**Conventions.** A bipartite lattice has $n$ sites on sublattice $A$ and $n$ on $B$, with the $A$ sites listed first and $\eta=\mathrm{diag}(1_n,-1_n)$. Real $2n\times2n$ matrices are written in blocks $M_{11},M_{12},M_{21},M_{22}$. The group $O(n,n)$ consists of the real $M$ with $M^T\eta M=\eta$, and $O(\pm\pm)$ denotes its part with the given signs of $\det M_{11}$ and $\det M_{22}$.

**Claim.** Let $M=e^{A_L}\cdots e^{A_1}$ with real $A_l$ obeying $\eta A_l\eta=-A_l^T$. Then $M\in O(++)$. On the whole group, $\det(1+M)\ge0$ on $O(++)$, $\le0$ on $O(--)$ and $=0$ on $O(+-)$ and $O(-+)$.

### Beside "the trace over fermions is a determinant"

Let $\hat U_l=\exp(\sum_{ij}c_i^\dagger (A_l)_{ij}c_j)$. From $[\sum_{ik}c_i^\dagger A_{ik}c_k,\,c_j^\dagger]=\sum_i c_i^\dagger A_{ij}$ follows
$$\hat U_l\,c_j^\dagger\,\hat U_l^{-1}=\sum_i c_i^\dagger\,(e^{A_l})_{ij}.$$
The vacuum is left unchanged, so $\hat U_L\cdots\hat U_1$ replaces each created orbital $c_j^\dagger$ by $\sum_i c_i^\dagger M_{ij}$. Its diagonal element in the state with occupied set $I$ is therefore the principal minor $\det M_{II}$. The sum of all principal minors, with 1 for the empty set, is the expansion of $\det(1+M)$:
$$\mathrm{Tr}\,\hat U_L\cdots\hat U_1=\det(1+M).$$

### Beside "hence $M$ lies in the group"

Since $\eta^2=1$, the premise gives $e^{A^T}=\eta e^{-A}\eta$. Hence $e^{A^T}\eta e^{A}=\eta e^{-A}e^{A}=\eta$, and products inherit the property.

The diagonal blocks of $M^T\eta M=\eta$ read
$$M_{11}^TM_{11}=1+M_{21}^TM_{21},\qquad M_{22}^TM_{22}=1+M_{12}^TM_{12}.$$
So neither $\det M_{11}$ nor $\det M_{22}$ can vanish on the group. Along the path $M(s)=e^{sA_L}\cdots e^{sA_1}$, $0\le s\le1$, both start at 1 and keep their sign. This places $M$ in $O(++)$.

### Beside "zero on the two mixed components"

Taking determinants of $M^T\eta M=\eta$ gives $\det M=\pm1$. With $M^{-1}=\eta M^T\eta$,
$$\det(1+M)=\det M\,\det(1+M^{-1})=\det M\,\det(1+M),$$
so $\det(1+M)=0$ if $\det M=-1$.

Jacobi's identity for complementary minors gives $\det M_{11}=\det M\,\det (M^{-1})_{22}$. Since $(M^{-1})_{22}=M_{22}^T$, this is $\det M_{11}=\det M\,\det M_{22}$. Opposite block signs thus mean $\det M=-1$, which settles $O(+-)$ and $O(-+)$.

### Beside "the sign is that of the component"

If $\det(1+M)=0$, both inequalities hold. Otherwise define the Cayley transform
$$X=(1-M)(1+M)^{-1},\qquad 1+X=2(1+M)^{-1}.$$
Inserting $M^T=\eta M^{-1}\eta$ into $X^T$ gives
$$X^T=\eta(1+M^{-1})^{-1}(1-M^{-1})\eta=\eta(M+1)^{-1}(M-1)\eta=-\eta X\eta.$$
In blocks this says
$$X=\begin{pmatrix}P&Q\\Q^T&R\end{pmatrix},\qquad P^T=-P,\quad R^T=-R.$$

*A lemma on determinants.* If a real matrix $T$ has $v^TTv>0$ for all real $v\ne0$, then so has $(1-s)1+sT$ for $0\le s\le1$. None of these matrices is singular, and the determinant is 1 at $s=0$, so $\det T>0$. As $v^T(1+R)v=|v|^2$, the lemma gives $\det(1+R)>0$.

*The Schur complement.* Let $S=1+P-Q(1+R)^{-1}Q^T$. Then
$$\det(1+X)=\det(1+R)\det S,\qquad [(1+X)^{-1}]_{11}=S^{-1}.$$
Because $M=2(1+X)^{-1}-1$, its first block is
$$M_{11}=2S^{-1}-1=S^{-1}T,\qquad T=2-S=1-P+Q(1+R)^{-1}Q^T.$$

*Positivity of $T$.* For real $v\neq0$ put $w=Q^Tv$ and $u=(1+R)^{-1}w$. Then $w^Tu=u^T(1+R)^Tu=|u|^2$, while $v^TPv=0$. So $v^TTv=|v|^2+|u|^2>0$, and $\det T>0$.

*Collecting factors.* With $\det(1+M)=2^{2n}/\det(1+X)$ and $\det S=\det T/\det M_{11}$,
$$\boxed{\det(1+M)=\frac{2^{2n}\,\det M_{11}}{\det(1+R)\,\det T}}$$
Both denominators are positive, so $\det(1+M)$ has the sign of $\det M_{11}$: positive on $O(++)$, negative on $O(--)$. This completes the proof of the claim.

*Both signs occur.* For $n=1$ take the boost $b=\begin{pmatrix}\cosh\theta&\sinh\theta\\ \sinh\theta&\cosh\theta\end{pmatrix}$. It gives $\det(1+b)=4\cosh^2(\theta/2)$, whereas $-b\in O(--)$ gives $\det(1-b)=-4\sinh^2(\theta/2)$.

The boost $b$ in $O(++)$ is set against its negative $-b$ in $O(--)$ by plotting $\det(1+M)$ over $\theta$ for $n=1$, with a horizontal line at zero for the value on the two mixed components. The curve for $b$ stays at or above 4, while that for $-b$ touches zero only at $\theta=0$, where $M=-1$, and is negative everywhere else.

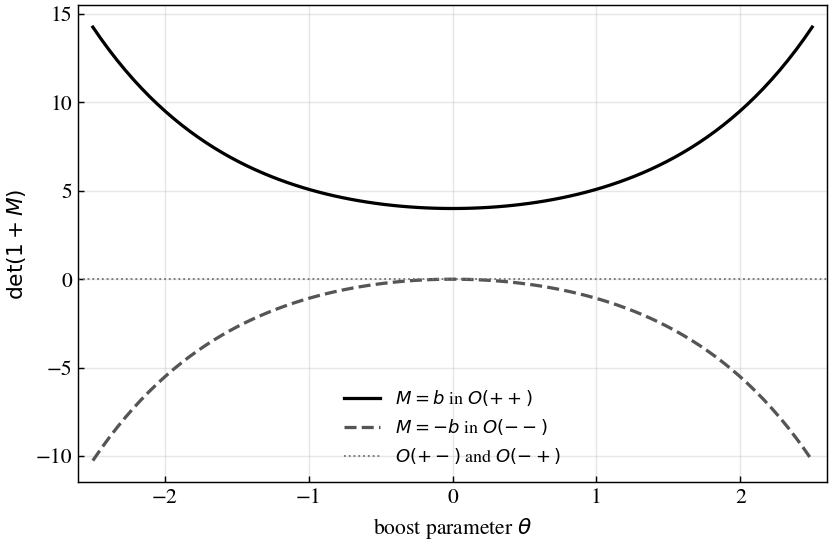

### Beside the word "Majorana"

For products of exponentials the determinant is a real square. Write $A=\begin{pmatrix}P&Q\\Q^T&R\end{pmatrix}$, where $P$ and $R$ are now the antisymmetric blocks of a generator. Substitute $c_j=ic'_j$ on $B$ and $c_j=c'_j$ on $A$. The generator becomes
$$A'=\begin{pmatrix}P&iQ\\-iQ^T&R\end{pmatrix}=-A'^T.$$
Set $c'_j=(\gamma_j+i\bar\gamma_j)/2$, where the Majorana operators square to 1 and anticommute with each other. Antisymmetry cancels the terms that mix $\gamma$ and $\bar\gamma$:
$$c'^\dagger A'c'=\tfrac14\gamma^TA'\gamma+\tfrac14\bar\gamma^TA'\bar\gamma .$$
The two parts are even and commute, so the full product is $G(\gamma)G(\bar\gamma)$ with one and the same function $G$.

Every non-empty product of distinct Majorana operators is traceless. If $g_0$ is the coefficient of the identity in $G$, the Fock trace is $2^{2n}g_0^2=(2^ng_0)^2$. Thus
$$\det(1+M)=\mathcal T^2,\qquad \mathcal T=\mathrm{Tr}_{2^n}\,G(\gamma).$$

$\mathcal T$ is real. Put $\Gamma_j=\gamma_j$ on $A$ and $\Gamma_j=i\gamma_j$ on $B$; then
$$\tfrac14\gamma^TA'\gamma=\tfrac14\left(\Gamma_A^TP\,\Gamma_A+2\,\Gamma_A^TQ\,\Gamma_B-\Gamma_B^TR\,\Gamma_B\right)$$
has real coefficients. The Jordan–Wigner construction on $n$ two-level systems supplies $n$ real and $n$ imaginary Majorana matrices. Assigning the real ones to $A$ and the imaginary ones to $B$ makes every $\Gamma_j$ real.

### Beside "the interaction can be decoupled"

Take three flavours $\alpha$ and, for each bond $b=(i,j)$ with $i\in A$, $j\in B$,
$$K_b=\sum_{\alpha=1}^{3}\left(c_{i\alpha}^\dagger c_{j\alpha}+c_{j\alpha}^\dagger c_{i\alpha}\right),\qquad H=\sum_b h_b,\quad h_b=-tK_b-gK_b^2,$$
with real $t$ and $g>0$. A common rotation of the flavours leaves $K_b$ unchanged, so $H$ is SU(3) symmetric.

The map $c_{i\alpha}\to c_{i\alpha}^\dagger$ on $A$, $c_{j\alpha}\to-c_{j\alpha}^\dagger$ on $B$ also preserves $K_b$ and sends each occupation $n_{i\alpha}$ to $1-n_{i\alpha}$. The thermal state without chemical potential is therefore half-filled, with mean occupation $3/2$ per site.

Let $\beta=L\tau$ and $Z_\tau=\mathrm{Tr}\left(\prod_be^{-\tau h_b}\right)^L$. At fixed $\beta$ on a finite lattice, the Lie–Trotter formula gives $Z_\tau\to\mathrm{Tr}\,e^{-\beta H}$ as $L\to\infty$. Applying the Gaussian integral to each eigenvalue of $K_b$ yields
$$e^{-\tau h_b}=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\,e^{-x^2/2}\,e^{\lambda(x)K_b},\qquad \lambda(x)=\tau t+\sqrt{2\tau g}\,x .$$
The field coupling is real because $g>0$. In one flavour, the generator $\lambda K_b$ is a real symmetric matrix joining $A$ to $B$, so $\eta A\eta=-A=-A^T$, as the claim requires.

### Beside "an odd number of flavours"

All flavours see the same field. The one-particle matrix is $M\otimes1_3$, and the weight of a field configuration is
$$W(x)=\left[\prod_{b,l}\frac{e^{-x_{bl}^2/2}}{\sqrt{2\pi}}\right]\det(1+M)^3\ge0 .$$
The odd power preserves the sign of the determinant, so positivity here rests on the claim. In Majorana form the determinant factor is $\mathcal T^6$.

A single bond and a single slice check the construction. There $\det(1+M)^3=(2+2\cosh\lambda)^3=\sum_{k=-3}^{3}\binom{6}{3+k}e^{k\lambda}$, and the field average is $\sum_k\binom{6}{3+k}e^{\tau tk+\tau gk^2}$, the trace over the eigenvalues $k$ of $K_b$.

### Beside "the spinless $t$-$V$ model is thus sign-free"

With one flavour, $K_b^2=n_i+n_j-2n_in_j=\tfrac12-2(n_i-\tfrac12)(n_j-\tfrac12)$. Hence
$$V(n_i-\tfrac12)(n_j-\tfrac12)=\tfrac V4-\tfrac V2K_b^2 .$$
This is the same interaction with $g=V/2$, up to a constant. For $V>0$ the fields are real and the weight contains $\det(1+M)\ge0$. The premises are hopping and interaction on $A$–$B$ bonds, and half filling.

### In numbers: SU(3) fermions on a four-site ring

Sites 1 and 3 form $A$; sites 2 and 4 form $B$. The model has the assumed parameters $\tau t=$ 0.5 and $\tau g=$ 0.3, and two time slices. Within a slice the factors act in the order of the columns, from left to right. The chosen fields are:

| Slice | Bond 1–2 | Bond 3–4 | Bond 3–2 | Bond 1–4 |
|---|---|---|---|---|
| 1 | 0.8 | −1.1 | 0.4 | 1.3 |
| 2 | −0.6 | 0.9 | −1.7 | 0.2 |

Multiplying the eight exponentials gives $\det M_{11}=$ 14.034, which is positive, and $\det(1+M)=$ 62.062. The product of real $4\times4$ Majorana factors $\cosh(\lambda/2)+\sinh(\lambda/2)\,\Gamma_i\Gamma_j$ has trace $\mathcal T=$ 7.8779, whose square is the same determinant. The three flavours contribute $\det(1+M)^3=$ 2.3904 × 10⁵.

Now propose to change the field on bond 1–2 in slice 1 from 0.8 to −1.2. The new determinant is 58.051, and the ratio of the weights is
$$r=e^{-(x'^2-x^2)/2}\left[\frac{\det(1+M')}{\det(1+M)}\right]^3,$$
with the value 0.5486. For a symmetric proposal, the Metropolis acceptance probability $\min(1,r)$ is 0.5486.